Maxwell Garnett permittivity of a dielectric with closed spherical pores

Closed pores lower the permittivity of an insulating film by replacing part of the solid with empty volume. The reduction depends on the pore fraction and on how the electric field divides between solid and pores. This derivation finds that division for spherical pores and turns it into a formula for the permittivity of the film.

1. Premises and conventions

All permittivities are relative: the displacement is D = ε₀ k E, where k is the local relative permittivity. The premises are:

(a) The solid part, called the skeleton, is linear and isotropic, with a uniform permittivity k_m > 1 that does not depend on the pore fraction.
(b) The pores are closed spheres, empty inside, with permittivity 1. They occupy the fraction p of the film volume.
(c) The fields are static, there is no free charge inside the film, and each pore is large enough for the macroscopic description by k_m to hold up to its surface.
(d) The pores are well separated: each responds like a single sphere in an infinite skeleton, exposed to a uniform field equal to the mean field in the skeleton.

Premise (d) is the closure of the model. Section 6 constructs a geometry in which its result follows without this premise.

2. What the effective permittivity means

Place the film between two parallel metal plates of area A, at z = 0 and z = L. The lower plate is at potential V and the upper plate at zero. No displacement flux passes through the side walls.

Along any straight line perpendicular to the plates, the integral of E_z over z from plate to plate equals V. Averaging over the area and dividing by L gives the volume mean

⟨E⟩ = V/L.

Here and below, ⟨E⟩ and ⟨D⟩ denote means of the z components. Since the film contains no free charge, Gauss's law gives the same flux of D through every plane parallel to the plates. That flux equals the charge Q on the lower plate, so

⟨D⟩ = Q/A.

The effective permittivity is defined by the capacitance C = Q/V = ε₀ k_eff A/L. Inserting the two means gives

k_eff = ⟨D⟩ / (ε₀⟨E⟩).   (1)

Let E_m be the mean field in the skeleton and E_p the mean field in the pores. Splitting each volume integral into its two parts gives

⟨E⟩ = (1 − p) E_m + p E_p,   (2)
⟨D⟩ = ε₀ [k_m (1 − p) E_m + p E_p].   (3)

The second term of (3) has the factor 1 for the permittivity of the empty pore. What remains is the ratio E_p/E_m.

3. The field in one spherical pore

Consider a pore of radius a centred at the origin of an infinite skeleton. Far away the field is uniform, E_m along z. Let r be the distance from the centre and θ the angle from the z axis. Without free charge, the potential φ obeys Laplace's equation in each region. Try

outside, r > a:  φ = −E_m r cos θ + B cos θ / r²,
inside, r < a:  φ = −E_p r cos θ.

Both r cos θ and cos θ/r² solve Laplace's equation. The outside potential has the required far field, and the inside potential is finite at the centre. Two conditions at r = a fix B and E_p.

Continuity of the potential requires

−E_m a + B/a² = −E_p a,

and therefore

B = a³ (E_m − E_p).   (4)

Continuity of the normal component of D requires k_m ∂φ/∂r outside to equal ∂φ/∂r inside. After removal of the common factor −cos θ, this reads

k_m (E_m + 2B/a³) = E_p.   (5)

Insert (4) into (5):

k_m (3E_m − 2E_p) = E_p,
3k_m E_m = (2k_m + 1) E_p.

Hence

E_p = f E_m, with f = 3k_m/(2k_m + 1).   (6)

The trial potential meets every condition, so by the uniqueness theorem of electrostatics it is the solution. The field inside the pore is uniform. Since k_m > 1, f exceeds 1: the field in the pore is stronger than the mean field in the skeleton.

Putting (6) back into (4) gives the dipole coefficient

B = −a³ E_m (k_m − 1)/(2k_m + 1).   (7)

The negative sign means that the pore acts as a dipole directed against the field.

4. Assembling the film

By premise (d), equation (6) applies to every pore, whatever its radius, because a has cancelled. Put E_p = f E_m into (2) and (3), and form the ratio (1). The factor E_m cancels:

k_eff = [k_m (1 − p) + p f] / [(1 − p) + p f].

Multiply numerator and denominator by 2k_m + 1. The numerator becomes

k_m (1 − p)(2k_m + 1) + 3p k_m
= k_m [2k_m + 1 − p(2k_m + 1 − 3)]
= k_m [2k_m + 1 − 2p(k_m − 1)].

The denominator becomes

(1 − p)(2k_m + 1) + 3p k_m
= 2k_m + 1 + p(3k_m − 2k_m − 1)
= 2k_m + 1 + p(k_m − 1).

The result is the Maxwell Garnett permittivity for empty spherical pores:

k_eff = k_m [2k_m + 1 − 2p(k_m − 1)] / [2k_m + 1 + p(k_m − 1)].   (8)

The pore radius does not appear. Under the stated premises, a distribution of pore sizes gives the same permittivity as equal pores with the same total fraction p.

5. Initial slope and curvature

Write S = 2k_m + 1 and d = k_m − 1, so that k_eff = k_m (S − 2pd)/(S + pd). The quotient rule gives

dk_eff/dp = k_m [−2d(S + pd) − d(S − 2pd)] / (S + pd)²
= −3k_m d S / (S + pd)².   (9)

The terms containing p in the square bracket cancel. At p = 0 this becomes

dk_eff/dp = −3k_m (k_m − 1)/(2k_m + 1).   (10)

The dilute form is therefore

k_eff ≈ k_m − 3p k_m (k_m − 1)/(2k_m + 1),   (11)

with an error of order p².

Equation (9) also gives the shape of the curve. The slope is negative, and its magnitude falls as p grows because the denominator grows. The curve is thus convex, which has two consequences for 0 < p < 1:

• k_eff lies above the tangent (11), so the dilute form overstates the reduction.
• k_eff lies below the straight line joining its end values. Equation (8) gives k_m at p = 0 and 1 at p = 1, so this line is the volume average (1 − p)k_m + p.

The second consequence reflects the field division in (6). The field is stronger in the pores, where the permittivity is low, so the pores count for more than their volume fraction in the mean field.

6. A geometry that needs no closure premise

Surround an empty core of radius a by a skeleton shell of outer radius b, with a³/b³ = p. Embed this coated sphere in a homogeneous medium of permittivity k that carries a uniform field E₀. The aim is to choose k so that the field outside the coated sphere remains exactly uniform.

In the core and the shell, use the two potentials of section 3. The conditions at r = a are unchanged, so (6) and (7) hold, with E_m now the coefficient of the uniform part of the shell field. Outside the shell, set φ = −E₀ r cos θ. The conditions at r = b are

E_m − B/b³ = E₀,
k_m (E_m + 2B/b³) = k E₀.

From (7), B/b³ = −p E_m d/S. Dividing the second condition by the first gives

k = k_m (1 − 2pd/S) / (1 + pd/S) = k_m (S − 2pd)/(S + pd).

This is (8). With this k, the coated sphere leaves the surrounding field undisturbed.

Now start with a homogeneous film of permittivity k between the plates, where E₀ = V/L. Replace non-overlapping balls of this medium by coated spheres of various sizes, all with the same ratio a/b. The field outside the balls does not change, so neither do the plate charge and the capacitance. By the Vitali covering theorem, finitely many balls can leave an uncovered volume fraction δ as small as desired.

Finally, fill the uncovered part with skeleton material. At fixed V the stored energy is CV²/2, and by Dirichlet's principle it is the minimum of the field energy over all potentials with the given plate values. Two bounds follow:

• The replacement raises the local permittivity from k to k_m, so the energy cannot fall.
• The old potential is still an admissible trial potential. Its energy has increased by ε₀(k_m − k)E₀² δAL/2, so the true energy rises by at most this amount.

Dividing by ε₀E₀²AL/2 gives

k ≤ k_eff ≤ k + δ(k_m − k).

As δ tends to zero, k_eff tends to k and the pore fraction p(1 − δ) tends to p. The film then consists of skeleton and closed spherical pores, each with its own skeleton shell, and (8) is its limiting permittivity at any p between 0 and 1.

7. Numerical illustration

Take a model oxide of the SiO₂ type with an assumed skeleton permittivity k_m = 4.0 and a closed-pore fraction p = 0.20. The steps are:

Field ratio from (6):
E_p/E_m = 1.33

Numerator bracket of (8):
2k_m + 1 − 2p(k_m − 1) = 7.80

Denominator of (8):
2k_m + 1 + p(k_m − 1) = 9.60

Effective permittivity:
k_eff = 4.0 × 7.80 / 9.60 = 3.25

The means in section 2 provide a check. From (2) and (6), the fields relative to the applied mean field are E_m/⟨E⟩ = 0.9375 and E_p/⟨E⟩ = 1.250. In (3), the skeleton then contributes 3 to ⟨D⟩/(ε₀⟨E⟩) and the pores contribute 0.250. Their sum is the k_eff found above.

The initial slope (10) is −4, so the dilute form (11) gives 3.20, below the full result. The volume average gives 3.40, above it. At fixed plate area and film thickness, the capacitance of this model film is 18.8 percent lower than that of the pore-free skeleton.

The full result (8) runs between the dilute form (11) and the volume average at every pore fraction between 0 and 1, plotted here for k_m = 4.0. At p = 1 it meets the volume average at the permittivity 1 of empty space, whereas the dilute form falls to zero.

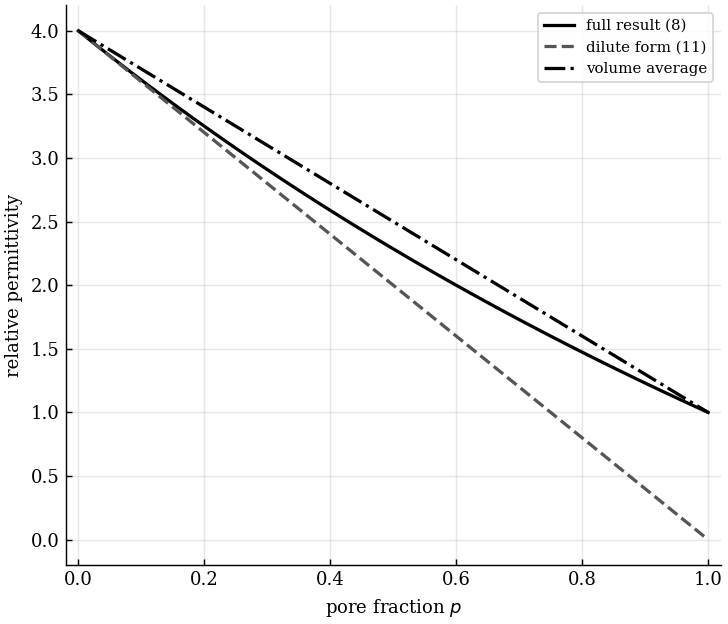

